Dear colleague,

The four peak currents below, read from a germanium gated diode at 250 K, determine two densities: that of a uniform continuum of interface traps and that of a discrete midgap level. I derive the peak current of each, turn the pair into a straight line, solve for the densities, and carry the errors of current and voltage through to the answer.

THE READINGS

The data are made for this exercise and rounded to three figures. At each forward bias V the gate voltage is swept, and the current I is the maximum of the interface recombination signal after all other current has been subtracted.

V = 20 mV:  I = 2.29 nA
V = 40 mV:  I = 6.20 nA
V = 60 mV:  I = 13.3 nA
V = 100 mV:  I = 46.4 nA

Each current has an independent relative standard error r = 1 percent, rounding included. The voltages share one zero offset, whose standard error is 0.2 mV. The gated area is A = 10⁻⁴ cm².

The model needs three more parameters, all assumed: a capture cross-section σ = 10⁻¹⁵ cm², equal for electrons and holes; a thermal speed vth = 10⁷ cm/s, also equal for both; and an intrinsic density ni = 10¹² cm⁻³. They enter through one prefactor,

C = q A σ vth ni = 1.60 × 10⁻¹⁹ A cm².

The unknowns are Dit, the continuum density per area and energy, and Nit, the midgap density per area.

ONE TRAP LEVEL

Let ns and ps be the electron and hole densities at the surface. A trap at energy E has the emission densities n1 = ni exp(u) and p1 = ni exp(−u), where u = (E − Ei)/kT and Ei is the intrinsic level. Any degeneracy factor is absorbed in E. In steady state the occupation f makes net electron capture equal to net hole capture:

ns(1 − f) − n1 f = ps f − p1(1 − f).

Hence f = (ns + p1)/(ns + ps + n1 + p1). Putting this back, and using n1 p1 = ni², gives the recombination rate per trap:

U = σ vth (ns ps − ni²) / (ns + ps + 2 ni cosh u).

Take nondegenerate carriers and quasi-Fermi levels split by qV at the surface. With a = exp(qV/2kT), this means ns ps = ni² a². The gate changes the ratio ns/ps at fixed product, so the numerator of U stays constant while the sum ns + ps varies. That sum is smallest at ns = ps = ni a. This condition does not contain E, so all levels peak at the same gate voltage, and there

U = σ vth ni (a² − 1) / [2(a + cosh u)].

For a midgap level, here meaning E = Ei, u is zero. Since a² − 1 = (a − 1)(a + 1), the peak current is

I(midgap) = C Nit (a − 1)/2.

THE CONTINUUM

A uniform continuum has Dit dE = kT Dit du traps per area in the interval du. Its peak current is therefore

I(continuum) = C kT Dit (a² − 1) J/2,  with J = ∫ du/(a + cosh u).

Let the limits be −∞ and ∞ for now. Write a = cosh b, so that b = arccosh(a), and substitute t = exp(u):

J = ∫ from 0 to ∞ of 2 dt / [(t + e^b)(t + e^−b)]
  = (1/sinh b) · {ln[(t + e^−b)/(t + e^b)]} from 0 to ∞
  = 2b/sinh b.

Because a² − 1 = sinh² b, the result is

I(continuum) = C kT Dit √(a² − 1) arccosh(a).

The infinite limits can be checked against a finite band gap. I take the compiled gap of germanium at 300 K, 0.66 eV (Wing 2021), as the width of the model continuum and place Ei at its centre. The limits are then ±L with L = Eg/2kT = 15.3. The part of J/2 beyond them is less than ∫ from L to ∞ of 2 exp(−u) du = 2 exp(−L). Relative to J/2 = b/sinh b, which falls as b grows, the bound is largest at the highest bias, where it equals 1.5 × 10⁻⁶. This is below one thousandth of the reading error r, so I keep the infinite limits.

A STRAIGHT LINE

Let both kinds of trap be present and act independently, so that their currents add. Define the midgap-equivalent density y as the density that the midgap formula alone would assign to a reading:

y = 2I/[C(a − 1)].

Dividing the summed currents by C(a − 1)/2 gives

y = Nit + kT Dit x,  x = 2b sinh b/(cosh b − 1) = 2b coth(b/2).

The variable x depends on V and T and on no trap parameter. It tends to 4 as V → 0, and its derivative

dx/db = (sinh b − b)/sinh²(b/2)

is positive for b > 0. A midgap level alone therefore gives a constant y, and a continuum makes y rise with bias. In the plot of y against x the intercept is Nit and the slope is kT Dit. The readings become:

V = 20 mV:  a = 1.59,  x = 4.35,  y = 4.84 × 10¹⁰ cm⁻²
V = 40 mV:  a = 2.53,  x = 4.80,  y = 5.06 × 10¹⁰ cm⁻²
V = 60 mV:  a = 4.03,  x = 5.34,  y = 5.49 × 10¹⁰ cm⁻²
V = 100 mV:  a = 10.2,  x = 6.65,  y = 6.31 × 10¹⁰ cm⁻²

The values of y rise from each line to the next, as a continuum requires.

SOLVING FOR THE DENSITIES

The relative error is the same for every current, so I divide the line by y. With M = kT Dit, G = 1/y and F = x/y, each reading j should satisfy

1 = Nit Gj + M Fj,

and each of these equations has the same standard error r. Least squares minimises Q = Σ(1 − Nit Gj − M Fj)². Write SG = ΣGj, SF = ΣFj, SGG = ΣGj², SFF = ΣFj², SGF = ΣGj Fj and Δ = SGG SFF − SGF². Setting the two derivatives of Q to zero gives

Nit = (SFF SG − SGF SF)/Δ,
M = (SGG SF − SGF SG)/Δ.

The readings yield

Nit = 1.98 × 10¹⁰ cm⁻²,
M = 6.51 × 10⁹ cm⁻²,
Dit = M/kT = 3.02 × 10¹¹ eV⁻¹ cm⁻².

Put back into the model, these densities give peak currents of 2.28, 6.26, 13.2 and 46.4 nA in order of bias. Each lies within two standard errors of its reading.

Are both kinds of trap needed? At the minimum the residuals are orthogonal to the columns G and F, so Q = 4 − Nit SG − M SF. This gives Q/r² = 1.53. For a correct linear model with independent errors of standard deviation r, the expected value is the number of readings minus the number of parameters, here 2. With midgap traps alone the minimum is 4 − SG²/SGG, and Q/r² becomes 380. With the continuum alone it is 4 − SF²/SFF, and Q/r² becomes 132. Both exceed ten times their expected value of 3, so within this model the data call for both populations.

The readings follow the sloping line of the fit with both populations, while the best midgap-only line is flat and the best continuum-only line, which must pass through the origin, is too steep. Plotted is y against x for T = 250 K and C = 1.60 × 10⁻¹⁹ A cm², with the three least-squares fits. The lines are extended below x = 4, where no forward bias can reach, to show the intercept Nit at x = 0.

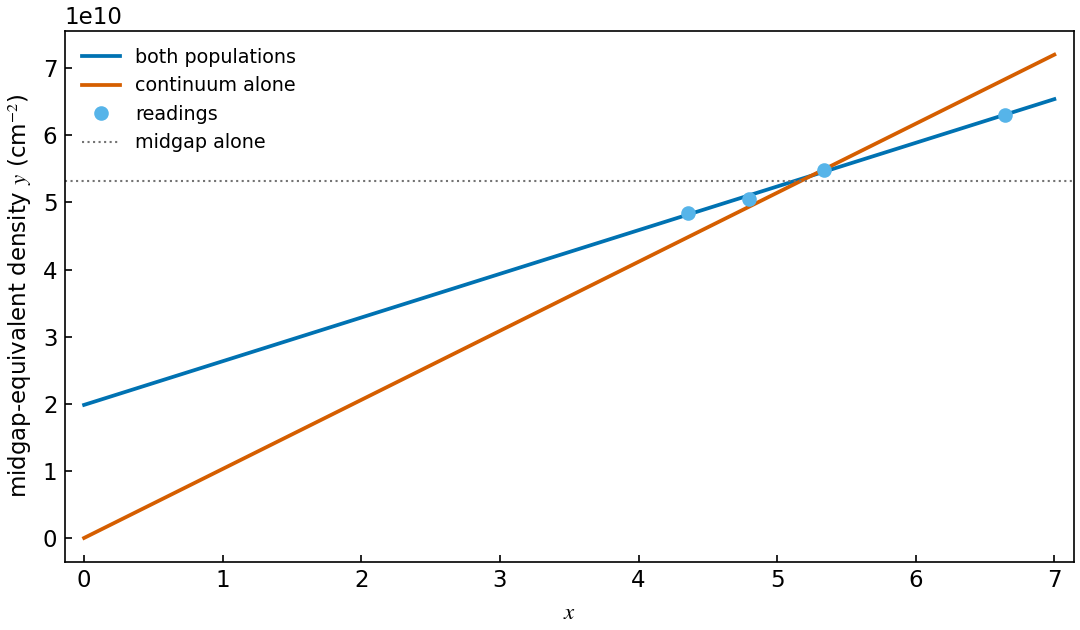

HOW CURRENT ERRORS CARRY THROUGH

Let a reading be its true value times 1 + εj. Since G and F are formed with the measured current, the true densities satisfy Nit Gj + M Fj = 1/(1 + εj). To first order this is

1 = Nit Gj + M Fj + εj.

The least-squares formulas are linear in the left-hand side, so the inferred densities differ from the true ones by

δNit = Σ(SFF Gj − SGF Fj) εj/Δ,
δM = Σ(SGG Fj − SGF Gj) εj/Δ.

For independent errors the squares add. The sum of (SFF Gj − SGF Fj)² is SFF Δ, that of (SGG Fj − SGF Gj)² is SGG Δ, and the sum of the products of the two brackets is −SGF Δ. The standard errors and the correlation are therefore

error of Nit = r √(SFF/Δ) = 1.74 × 10⁹ cm⁻²,
error of Dit = r √(SGG/Δ)/kT = 1.55 × 10¹⁰ eV⁻¹ cm⁻²,
correlation = −SGF/√(SGG SFF) = −0.988.

The correlation is negative because G and F are positive: an error that raises the intercept tends to lower the slope. In relative terms the current errors give 8.8 percent in Nit and 5.1 percent in Dit, both larger than the 1 percent of a single reading.

HOW A VOLTAGE OFFSET CARRIES THROUGH

Suppose the true bias is V + δV in every reading while V is entered in the formulas. To first order each current then exceeds the model current at V by the fraction εj = sj δV, where sj is the logarithmic slope of the current. From da/dV = qa/2kT and

d[√(a² − 1) arccosh(a)]/da = 1 + ab/sinh b

it follows that

sj = (C/Ij)(q aj/2kT)[Nit/2 + M(1 + aj bj/sinh bj)].

These εj go into the same expressions for δNit and δM, but they all come from the one offset δV, so their contributions add with their signs before squaring. For δV = +0.2 mV the shifts are

δNit = 9.84 × 10⁸ cm⁻²,
δDit = −4.70 × 10⁹ eV⁻¹ cm⁻².

A true bias above the entered one thus makes the midgap density come out too high and the continuum density too low. The offset is independent of the current errors, so its squared contribution adds to theirs:

Nit = (1.98 × 10¹⁰ ± 2.0 × 10⁹) cm⁻²,
Dit = (3.02 × 10¹¹ ± 1.6 × 10¹⁰) eV⁻¹ cm⁻².

WHAT THE PREFACTOR CAN CHANGE

These errors hold T and C fixed. Every y is proportional to 1/C, and x does not contain C. If the true prefactor is C(1 + κ), both densities must be divided by 1 + κ. The absolute densities therefore rest on the assumed σ, vth and ni and belong to the model diode.

The ratio Nit/(kT Dit) = 3.05 does not depend on C. Neither does the continuum's share of the peak current, M x/(Nit + M x), which rises from 58.8 percent at 20 mV to 68.6 percent at 100 mV. The bias dependence of the peak thus fixes the proportion of the two trap populations, and the prefactor fixes their absolute scale.